# Closed optimum of the JFET gap in a planar stripe cell

## Statement

A planar stripe cell has pitch $a+W$. Here $W$ is the gap between neighbouring p-bodies, and $a$ is the rest of the pitch, which contains two channels of length $L$. The specific resistance $R$ is resistance times cell area and here comprises the channel and JFET parts. Define

$$K=\frac{L}{2\mu C_{ox}V_{ov}},\qquad A=a+2w,\qquad q=\rho t,\qquad s=\sqrt{\frac{q}{KA}},$$

with inversion mobility $\mu$, oxide capacitance per area $C_{ox}$, gate overdrive $V_{ov}$, depletion width $w$ on each side of the gap, JFET resistivity $\rho$ and JFET depth $t$. For $W>2w$, with all other parameters fixed, $R$ is minimal at

$$W^*=2w+\sqrt{\frac{qA}{K}}=2w+sA,$$

$$R^*=\left(\sqrt{KA}+\sqrt{q}\right)^2=KA(1+s)^2 .$$

At the optimum, the ratio of JFET to channel resistance is $s$.

**Premises.**

- The channels are in the linear region, and the drain voltage is small compared with the built-in potential $V_{bi}$.
- The JFET region is a uniform neutral slab of width $W-2w$ and depth $t$.
- The p-body is doped so much more heavily than the gap that the junction is one-sided. The junction is abrupt and fully depleted.

## Dimensional analysis

With $u=W-2w$, the problem contains five quantities: $R$ and $q$ (resistance × area), $K$ (resistance × length), and $A$ and $u$ (length). Two independent dimensions, resistance and length, leave three groups:

$$\frac{R}{KA}=\left(1+\frac uA\right)\left(1+s^2\frac Au\right).$$

Minimising over $u/A$ leaves $s$ as the single parameter. The crossover $s=1$ has equal channel and JFET parts, $u^*=A$ and $R^*=4KA=4q$.

## Regimes and crossovers

Let $\ell=q/K$, which is a length. Each row varies one parameter and holds the others fixed.

| Parameter | Small regime | Large regime | Crossover |
|---|---|---|---|
| $\rho$ or $t$, through $q$ | $R^*\simeq KA+2\sqrt{KAq}$ | $R^*\simeq q+2\sqrt{KAq}$ | $q=KA$ |
| $K$ | $R^*\simeq q+2\sqrt{KAq}$ | $R^*\simeq KA+2\sqrt{KAq}$ | $K=q/A$ |
| $a$ | $R^*\simeq R^*_{a=0}+a\left(K+\sqrt{Kq/2w}\right)$ | $R^*\simeq Ka+2\sqrt{Kqa}$ | $a=2w$; $A=\ell$ |
| $w$ | $R^*\simeq R^*_{w=0}+2w\left(K+\sqrt{Kq/a}\right)$ | $R^*\simeq 2Kw+2\sqrt{2Kqw}$ | $2w=a$; $A=\ell$ |
| $u$, off optimum | $R\simeq qA/u+(KA+q)$ | $R\simeq Ku+(KA+q)$ | $u=u^*$ |

Small $K$ means small $L$ or large $\mu$, $C_{ox}$ or $V_{ov}$. Because $a$ contains both channels, $a\ge 2L$; the row for small $a$ is therefore a formal expansion at fixed $K$.

The optimal gap follows

$$W^*\simeq\sqrt{\ell a}+w\left(2+\sqrt{\ell/a}\right)\quad(2w\ll a),$$

$$W^*\simeq 2w+\sqrt{2w\ell}+\frac a2\sqrt{\frac{\ell}{2w}}\quad(2w\gg a).$$

In $q$ and $K$, the excess $W^*-2w$ scales as $q^{1/2}K^{-1/2}$ in both regimes.

**JFET doping.** Doping $N$ changes $w$ and $\rho$ together. Let $\nu=N/N_0$, and let $w_0,q_0$ be the values at $N_0$. At fixed bulk mobility and $V_{bi}$, $w=w_0\nu^{-1/2}$ and $q=q_0/\nu$. Then

$$R^*\simeq Ka+2\left(Kw_0+\sqrt{Kaq_0}\right)\nu^{-1/2}\quad(\text{large }\nu),$$

$$R^*\simeq q_0\nu^{-1}+2\sqrt{2Kw_0q_0}\,\nu^{-3/4}\quad(\text{small }\nu).$$

The crossover $s=1$ lies at

$$\nu_1=\left[\frac{q_0}{Kw_0+\sqrt{K^2w_0^2+Kaq_0}}\right]^2,$$

and $2w=a$ lies at $\nu_2=(2w_0/a)^2$.

## Numbers for a 4H-SiC cell

The model cell represents the 1200 V class, with the JFET region at drift doping. Its band gap is 3.26 eV (compiled value, Deguchi 2016). The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Drift and JFET doping $N_0$ | 10¹⁶ cm⁻³ |
| Fermi level below the conduction band, n side | 0.2 eV |
| Fermi level above the valence band, p side | 0.2 eV |
| Relative permittivity of the semiconductor | 10 |
| Bulk electron mobility $\mu_b$ | 800 cm²/(V s) |
| JFET depth $t$ | 1 µm |
| Fixed width $a$ | 6 µm |
| Channel length $L$ | 0.500 µm |
| Inversion mobility $\mu$ | 20 cm²/(V s) |
| Oxide thickness | 50 nm |
| Relative permittivity of the oxide | 3.9 |
| Overdrive $V_{ov}$ | 15 V |

The band gap minus the two Fermi-level distances gives $V_{bi}=$ 2.86 V. With semiconductor permittivity $\varepsilon$ and elementary charge $e$,

$$w=\sqrt{\frac{2\varepsilon V_{bi}}{eN}},\qquad \rho=\frac1{eN\mu_b}.$$

The capacitance $C_{ox}$ is the oxide permittivity divided by the oxide thickness. The model then gives:

| Quantity | Value |
|---|---|
| $w$ | 0.562 µm |
| $K$ | 1.21 Ω cm |
| $q=\rho t$ | 0.0780 mΩ cm² |
| $\ell=q/K$ | 0.647 µm |
| $s$ | 0.301 |
| $W^*$ | 3.27 µm |
| $R^*$ | 1.46 mΩ cm² |

Since $s<1$, this cell lies on the channel side. The two-term form $KA+2\sqrt{KAq}$ gives 1.38 mΩ cm²; the remainder is $q$.

Which gap width gives the model cell its lowest specific resistance, and how do the two parts compete there? The plot shows $R$ and its channel and JFET parts against $W$, with $a=$ 6 µm, $N=N_0$ and all other parameters fixed at the values in the tables. A narrow gap raises the JFET part steeply and a wide gap raises the channel part linearly, so the total has its minimum at $W^*=$ 3.27 µm, where the channel part is the larger.

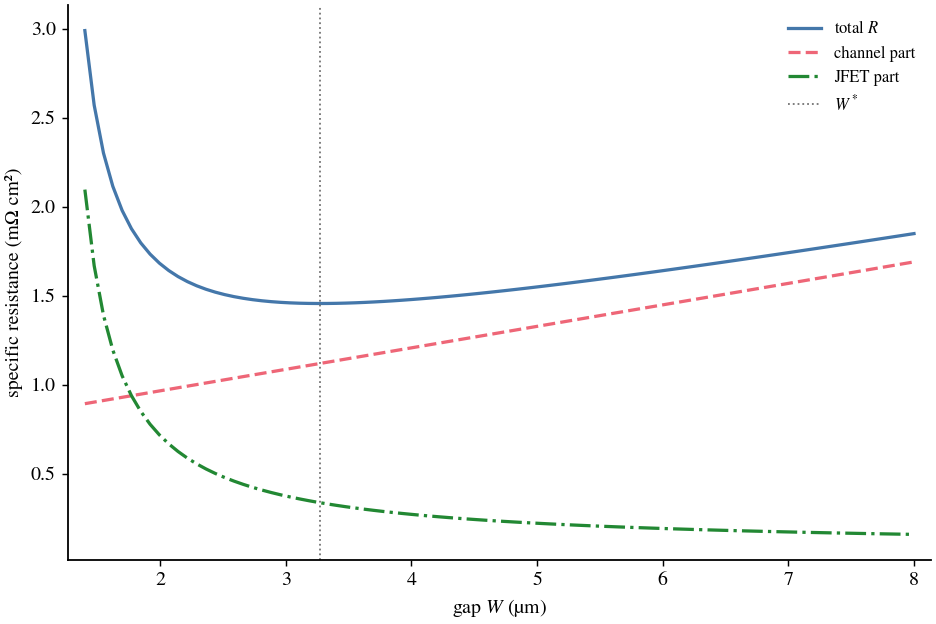

The condition $s=1$ requires $\rho$ or $t$ to rise by a factor 11.0, or $K$ to fall by that factor. Through mobility alone, this means $\mu=$ 220 cm²/(V s).

Varying $a$ or $w$ alone cannot reach $s=1$, because both $2w$ and $a$ exceed $\ell$. The other crossover, $a=2w$, lies at $a=$ 1.12 µm, or at $w=$ 3 µm when $w$ is varied. The doping crossovers are 6.13 × 10¹⁴ cm⁻³ for $s=1$ and 3.51 × 10¹⁴ cm⁻³ for $2w=a$, both below $N_0$.

## Proof

**Resistance.** For stripe length $Z$, one channel has resistance $L/(\mu C_{ox}V_{ov}Z)$. Two in parallel have $K/Z$. The neutral JFET slab has resistance $\rho t/[(W-2w)Z]$. Multiplying their sum by the cell area $(a+W)Z$ gives

$$R=(A+u)\left(K+\frac qu\right)=KA+q+Ku+\frac{qA}{u}.$$

**Minimum.** Put $u^*=\sqrt{qA/K}$. Then $qA=Ku^{*2}$ and $\sqrt{KAq}=Ku^*$, so completing the square gives

$$R=\left(\sqrt{KA}+\sqrt q\right)^2+\frac{K(u-u^*)^2}{u}.$$

For $u>0$ the last term is non-negative and vanishes only at $u=u^*$. This proves the global minimum. The channel part there is $KA(1+s)$ and the JFET part is $KAs(1+s)$, so their ratio is $s$.

**Detuning.** For $u=fu^*$,

$$\frac R{R^*}-1=\frac{s}{(1+s)^2}\frac{(f-1)^2}{f}.$$

The values $f$ and $1/f$ give equal penalties. Since $s/(1+s)^2\le1/4$, doubling or halving $u$ costs at most 1/8 of $R^*$. In the model cell it costs 8.90 percent.

**Regimes.** The expansion

$$R^*=KA+q+2\sqrt{KAq}$$

gives the rows for $q$ and $K$ directly. Its derivative $dR^*/dA=K+\sqrt{Kq/A}$, taken at $A=2w$ or $A=a$, gives the small-$a$ and small-$w$ rows. For large $a$ or $w$, the terms proportional to $A$ and $\sqrt A$ lead. Expanding $\sqrt{\ell(a+2w)}$ in the smaller of $a$ and $2w$ gives the two forms of $W^*$.

**Doping.** Poisson's equation for the depleted gap side gives $V_{bi}=eNw^2/(2\varepsilon)$, hence $w\propto N^{-1/2}$. With $y=\nu^{-1/2}$,

$$R^*=\left(\sqrt{K(a+2w_0y)}+\sqrt{q_0}\,y\right)^2.$$

Expansion at small and large $y$ gives the two doping laws. Setting $s=1$ gives $q_0y^2-2Kw_0y-Ka=0$, whose positive root yields $\nu_1=1/y^2$.